# The Bernoulli potential of a supercurrent

A stationary screening current in a superconductor is accompanied by an electrostatic potential $\phi$. Between two points of the surface at which the magnetic field has the magnitudes $B_1$ and $B_2$, the potential difference is

$$\phi_1-\phi_2=\frac{B_1^2-B_2^2}{2\mu_0 n e},\tag{1}$$

where $n$ is the density of all conduction electrons and $e>0$ is the elementary charge. Sections 2 to 5 obtain (1) from a balance of forces at uniform electron pressure. Sections 6 to 8 drop that premise and find the potential inside the metal. Section 9 shows on which plane (1) then holds.

### 1. The premises

Units are SI. The electrons have charge $q=-e$ and mass $m$, and the permeability is $\mu_0$ everywhere.

- **Lattice.** The ions form a rigid, uniform background of charge density $ne$. The local electron density $n_e$ equals $n$ deep inside the metal.
- **State.** The state is stationary and free of vortices, at a uniform temperature $T$ below the transition temperature $T_c$. The electric field is $\mathbf E=-\nabla\phi$. Deep inside, current and fields vanish, and there we set $\phi=0$.
- **Two fluids.** The electrons divide into a superfluid of density $n_s$ and velocity $\mathbf v$ and a normal fluid of density $n_n=n_e-n_s$ at rest. The current density is the local expression $\mathbf j=n_sq\mathbf v$. The density $n_s$ depends on $n_e$ and $T$ but not on $\mathbf v$.
- **Phase.** With $\theta$ the phase of the pair condensate and $\mathbf A$ the vector potential, $m\mathbf v=\tfrac12\hbar\nabla\theta-q\mathbf A$.
- **Planar limit.** The thickness of the metal, its radii of curvature and the distance over which the field varies along the surface are all large compared with the penetration depth.

In the absence of vortices the curl of $\nabla\theta$ vanishes, so the phase premise gives the London equation

$$m\,\nabla\times\mathbf v=-q\mathbf B.\tag{2}$$

Until Section 7 we put $n_e=n$ in all material coefficients, which makes $n_s$ uniform. This is the premise of quasi-neutrality, and Section 7 derives the correction to it.

### 2. Bernoulli's law and the Lorentz force

Begin with $n_s=n$, and treat the electrons as an ideal fluid at uniform pressure. In stationary flow the acceleration of a fluid element is $(\mathbf v\cdot\nabla)\mathbf v$, so

$$m(\mathbf v\cdot\nabla)\mathbf v=q\mathbf E+q\,\mathbf v\times\mathbf B.$$

The vector identity $(\mathbf v\cdot\nabla)\mathbf v=\nabla(v^2/2)-\mathbf v\times(\nabla\times\mathbf v)$, combined with (2), turns the left side into

$$m(\mathbf v\cdot\nabla)\mathbf v=\nabla\!\left(\tfrac12mv^2\right)+q\,\mathbf v\times\mathbf B.\tag{3}$$

The magnetic force now stands on both sides and cancels. What remains is $\nabla(\tfrac12mv^2)=q\mathbf E$, or

$$q\phi+\tfrac12mv^2=\text{const}.\tag{4}$$

No projection on the direction of flow was needed: every component of the gradient vanishes. The constant is therefore the same on all streamlines, and (4) may be used to compare the surface with the interior. There $v=0$ and $\phi=0$, so the constant is zero.

### 3. The quasiparticle force and the weight $n_s/n$

Now let $n_n>0$. The electric field acts on the normal electrons too. Since they are at rest, they feel no magnetic force, and another force has to balance $q\mathbf E$. Call it $\mathbf F_n$ per normal electron:

$$q\mathbf E+\mathbf F_n=0.$$

We take this force to be exerted by the superfluid, and call the reaction per superfluid electron $\mathbf F_s$. This reaction is the quasiparticle force. We also keep the premise of uniform pressure, which means that the internal forces on a volume element add up to zero:

$$n_s\mathbf F_s+n_n\mathbf F_n=0.$$

The two conditions give $\mathbf F_s=(n_n/n_s)\,q\mathbf E$. Add this force to the equation of motion of the superfluid. The magnetic force cancels by (3) as before, and

$$\nabla\!\left(\tfrac12mv^2\right)=q\mathbf E+\frac{n_n}{n_s}\,q\mathbf E=\frac{n}{n_s}\,q\mathbf E.$$

Integration from the interior, with $n_s$ uniform, yields

$$q\phi=-\frac{n_s}{n}\,\frac{mv^2}{2}.\tag{5}$$

The superfluid thus receives the electric force on all $n$ electrons, and a field smaller by the factor $n_s/n$ suffices to maintain a given flow.

### 4. The potential in terms of the magnetic field

Let the metal fill $x>0$, with $\mathbf B=B(x)\hat{\mathbf z}$, $\mathbf v=v(x)\hat{\mathbf y}$, $\mathbf j=j(x)\hat{\mathbf y}$ and $\mathbf E=E(x)\hat{\mathbf x}$. A prime denotes $d/dx$. Ampère's law and (2) read

$$\mu_0j=-B',\qquad mv'=-qB.\tag{6}$$

Differentiate the first equation, insert $j=n_sqv$ and use the second. The result is $B''=B/\lambda^2$, which defines the London penetration depth $\lambda$. The solution that decays into the metal from the surface value $B_0$ is

$$B=B_0e^{-x/\lambda},\qquad v=\frac{q\lambda}{m}B,\qquad \lambda^2=\frac{m}{\mu_0n_sq^2}.\tag{7}$$

The kinetic energy density is then equal, at each depth, to the magnetic pressure $p$:

$$\tfrac12n_smv^2=\frac{n_sq^2\lambda^2}{2m}B^2=\frac{B^2}{2\mu_0}\equiv p(x).\tag{8}$$

Equation (5) becomes $q\phi=-p/n$, and with $q=-e$,

$$\phi(x)=\phi_B\,e^{-2x/\lambda},\qquad \phi_B\equiv\frac{B_0^2}{2\mu_0ne}.\tag{9}$$

At fixed $B_0$, equation (7) makes the surface value of $mv^2$ proportional to $1/n_s$, while the weight in (5) is proportional to $n_s$. Their product, $B_0^2/(\mu_0n)$, contains neither $n_s$ nor $m$. Temperature changes the decay length $\lambda/2$ of the potential and leaves its amplitude $\phi_B$ unchanged.

### 5. The difference between two surface points

In the planar limit, (9) applies beneath each surface point with the local value of $B_0$. Both profiles end in the same field-free interior, where $\phi=0$. Subtracting their values at $x=0$ gives (1). For electrons, the point in the stronger field has the higher potential.

The quotient in (9) is magnetic pressure divided by charge density, and a force balance shows why. By (6), the Lorentz force per volume is

$$jB=-\frac{BB'}{\mu_0}=-p'.$$

It pushes the electrons into the metal with a total force per area $p_0=B_0^2/2\mu_0$. The field $E=-\phi'$ points into the metal and pulls the electrons back. The same field acts on the ions, with the force per area

$$ne\int_0^\infty E\,dx=ne\,\phi_B=p_0.$$

The Bernoulli field is therefore the means by which the magnetic pressure reaches a lattice that carries no current.

### 6. The potential from the free energy

Replace the force premises of Sections 2 and 3 by thermodynamic equilibrium. At fixed $T$, take the free energy density of the electrons to be

$$f(n_e,v)=f_0(n_e)+\tfrac12\,n_s(n_e)\,mv^2,$$

where $f_0$ belongs to the superconductor without current. The total free energy is the integral of $f$ plus the electric and magnetic field energies. Its independent variables are $n_e$, $\theta$ and $\mathbf A$. The phase premise gives $-\partial f/\partial\mathbf A=n_sq\mathbf v$, which reproduces the assumed current.

Vary $n_e$ by $\delta n_e$ at fixed $\theta$ and $\mathbf A$, and hence at fixed $v$. The electrostatic energy changes by the integral of $q\phi\,\delta n_e$. The total free energy is stationary at fixed electron number if $\partial f/\partial n_e+q\phi$ is uniform. With the chemical potential $\zeta=\partial f_0/\partial n_e$, and with the constant evaluated deep inside,

$$\zeta(n_e)+\frac{\partial n_s}{\partial n_e}\,\frac{mv^2}{2}+q\phi=\zeta(n).\tag{10}$$

Under quasi-neutrality the two chemical potentials cancel, leaving Rickayzen's form

$$q\phi=-\frac{\partial}{\partial n}\left(\tfrac12n_smv^2\right)_{v,T}.\tag{11}$$

To work at fixed current instead, one has to pass to the Legendre transform

$$f-v\,\frac{\partial f}{\partial v}=f_0-\frac{mj^2}{2q^2n_s}.$$

Its density derivative at fixed $j$ is $\zeta+(\partial n_s/\partial n_e)\,mv^2/2$, as in (10). The minus sign of the transform compensates the one that comes from differentiating $1/n_s$.

Insert (8) into (11) and introduce the logarithmic derivative $\gamma$:

$$\phi(x)=\gamma\,\phi_B\,e^{-2x/\lambda},\qquad \gamma\equiv\left(\frac{\partial\ln n_s}{\partial\ln n}\right)_T.\tag{12}$$

This agrees with (9) when $\gamma=1$, that is, when the fraction $n_s/n$ does not change with density at fixed temperature. Since $\phi_B$ does not contain $T$, any temperature dependence of the amplitude $\gamma\phi_B$ is that of $\gamma$.

### 7. The charge that makes the field

A potential that varies as in (12) requires a space charge. Write $n_e=n+\delta n$ and keep terms of first order in $B_0^2$. Poisson's equation is $\epsilon_0\phi''=e\,\delta n$, and (10) becomes

$$\frac{\partial\zeta}{\partial n}\,\delta n+\frac{\gamma p}{n}-e\phi=0.$$

Take $\partial\zeta/\partial n>0$ and eliminate $\delta n$:

$$\phi-\ell^2\phi''=\gamma\phi_Be^{-2x/\lambda},\qquad \ell^2=\frac{\epsilon_0}{e^2}\frac{\partial\zeta}{\partial n}.$$

Here $\ell$ is the Thomas–Fermi screening length. For $2\ell<\lambda$, the solution that vanishes deep inside is

$$\phi=\frac{\gamma\phi_B\,e^{-2x/\lambda}}{1-4\ell^2/\lambda^2}+C\,e^{-x/\ell},\tag{13}$$

with a constant $C$ set by conditions at the surface. From now on we assume $\ell\ll\lambda$. The second term is then confined to a thin surface layer. Beyond that layer, (12) holds with a relative correction $4\ell^2/\lambda^2$ to leading order, and

$$\delta n=\frac{4\epsilon_0\phi}{e\lambda^2}.\tag{14}$$

For $\gamma>0$ the current-carrying region has an excess of electrons. In a neutral wall, the compensating positive charge lies in the surface layer.

### 8. The pressure of the electrons

Define the electron pressure by $P=n_e\,\partial f/\partial n_e-f$, with the derivative taken at fixed $v$. When $P$ is differentiated with respect to $x$, the terms in $n_e'$ cancel:

$$P'=n_e\left(\frac{\partial f}{\partial n_e}\right)'-n_smvv'.$$

By (10) the first term is $qn_eE$. By (6) the second, with its sign, is $n_sqvB=jB$. Hence

$$P'=qn_eE+jB,\tag{15}$$

which is the force balance of the whole electron fluid. Evaluating $P$ at $n_e=n$ with the help of (8) gives

$$P=P_0+(\gamma-1)\,p,\qquad P_0=n\zeta(n)-f_0(n).$$

The flow changes the pressure unless $\gamma=1$. The uniform pressure assumed in Section 3 is thus the same condition that made (12) agree with (9). For general $\gamma$, inserting this pressure and $jB=-p'$ into (15) gives $ne\,\phi'=\gamma p'$. This integrates to (12), so the force argument and the free energy argument agree once the pressure is included.

### 9. Which plane is the surface

Equation (12) stops short of the surface layer. To cross that layer we state three further premises.

- The ion background ends abruptly at $x=0$. The electrons may spill beyond this plane, and the ions hold them through the mean electric field, with no additional wall force.
- The remaining internal forces of the electrons are the gradient of a normal stress $\Pi(x)$. It vanishes in the vacuum and equals $P$ beyond the surface layer.
- Outside the electron distribution, $E=0$ and $B=B_0$.

The force balance (15) then extends to all $x$ as $\Pi'=qn_eE+jB$. Let $\rho_i$ be the ionic charge density, equal to $ne$ for $x>0$ and zero for $x<0$. Gauss's law gives $qn_e=\epsilon_0E'-\rho_i$, and Ampère's law gives $jB=-(B^2/2\mu_0)'$. Therefore

$$\frac{d}{dx}\left(\Pi+\frac{B^2}{2\mu_0}-\frac{\epsilon_0E^2}{2}\right)=-\rho_iE.$$

Integrate from the vacuum to the deep interior. The bracket goes from $p_0$ to $P_0$. The right side integrates to $-ne\,\phi(0)$, because $\rho_i$ vanishes outside and $\phi$ vanishes deep inside. Thus

$$\phi(0)=\frac{B_0^2}{2\mu_0ne}-\frac{P_0}{ne}.\tag{16}$$

The second term is present without a magnetic field. It may depend on temperature, but it is the same beneath every surface point and cancels in a difference. Equation (16) therefore gives (1) for any $\gamma$, provided that "surface point" means a point on the edge of the ion background. The integration used neither the exponential profile nor the value of $n_s$, so the difference (1) is independent of temperature.

Comparing (16) with (12) extrapolated to $x=0$ shows that the field-induced potential has two parts:

$$\phi_B=\underbrace{\gamma\,\phi_B}_{\text{current-carrying region}}+\underbrace{(1-\gamma)\,\phi_B}_{\text{surface layer}}.\tag{17}$$

The second part is the field-induced change in the potential step across the part of the surface layer that lies inside the ion edge. Its temperature dependence cancels that of the first.

### 10. Example: a model of a niobium cavity wall at 150 mT

Represent the wall by a model metal in a static field of 150 mT at one surface point and zero field at another. The following parameters are assumed, so the results belong to the model and are not measured properties of niobium.

The electron density is assumed to be 5 × 10²⁸ m$^{-3}$, with the free-electron mass. The wall is assumed to remain free of vortices at this field, with the superfluid density

$$n_s=n\left(1-t^4\right),\qquad t=T/T_c,\qquad T_c\propto n^g.$$

We assume a transition temperature of 9 K and an exponent $g$ of 0.5. Since $\partial t/\partial n=-gt/n$, the definition in (12) gives

$$\gamma=1+\frac{4gt^4}{1-t^4}.$$

The magnetic pressure is 8.95 kPa, and the charge density $ne$ is 8.01 × 10⁹ C/m$^3$. Equations (5), (7), (12) and (17) give the following values at the point in the field.

| Quantity | At 2 K | At 4.2 K |
|---|---|---|
| Superfluid fraction $n_s/n$ | 0.9976 | 0.9526 |
| Penetration depth $\lambda$ (nm) | 23.79 | 24.35 |
| Surface speed (m/s) | 628 | 642 |
| Unweighted $mv^2/2e$ (nV) | 1120.3 | 1173.2 |
| Weighted $(n_s/n)\,mv^2/2e$ (nV) | 1117.5 | 1117.5 |
| Factor $\gamma$ | 1.005 | 1.100 |
| Inner part $\gamma\phi_B$ (nV) | 1123.0 | 1228.8 |
| Surface part $(1-\gamma)\phi_B$ (nV) | -5.5 | -111.3 |

To check quasi-neutrality, assume the free-electron form $\zeta=\hbar^2(3\pi^2n)^{2/3}/2m$, for which $\partial\zeta/\partial n=2\zeta/3n$. The screening length is then 0.0604 nm. At 2 K the correction $4\ell^2/\lambda^2$ in (13) is 2.6 × 10⁻⁵, and (14) gives a relative electron excess $\delta n/n$ of 8.8 × 10⁻¹² just beneath the surface layer.

On warming from 2 K to 4.2 K, the speed and the inner part of the potential both rise, and the surface part falls by as much as the inner part gains. At both temperatures, the point at 150 mT lies above the field-free point by

$\phi_1-\phi_2=B_1^2/(2\mu_0ne)=$ 1117.5 nV.

The sum of the two parts in (17) stays flat when plotted against temperature, while the inner part $\gamma\phi_B$ bends upward and the surface part $(1-\gamma)\phi_B$ bends downward by the same amount. The curves are for the model wall, assumed free of vortices throughout, at fixed $B_1$ = 150 mT, $n$ = 5 × 10²⁸ m$^{-3}$, $T_c$ = 9 K and $g$ = 0.5. At low temperature $\gamma$ approaches 1, and the current-carrying region supplies nearly the whole difference.

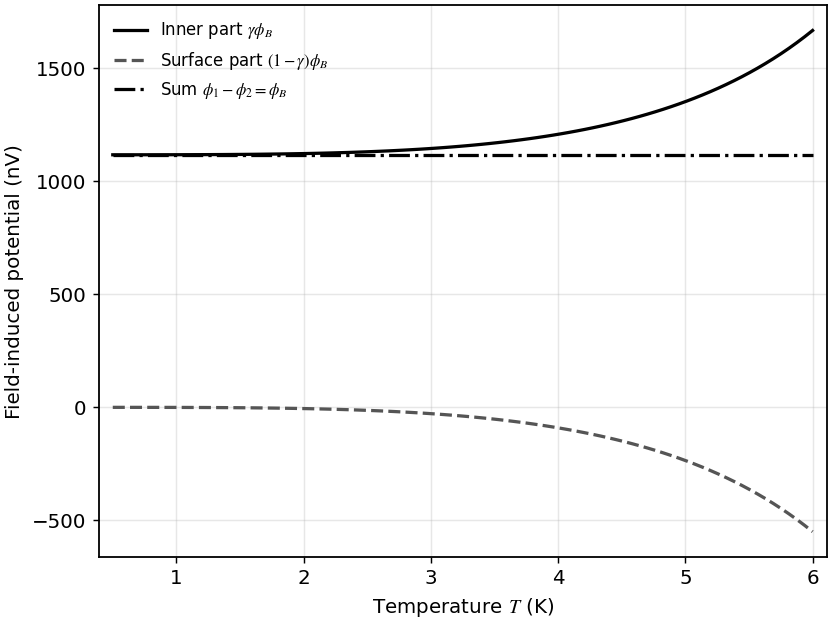

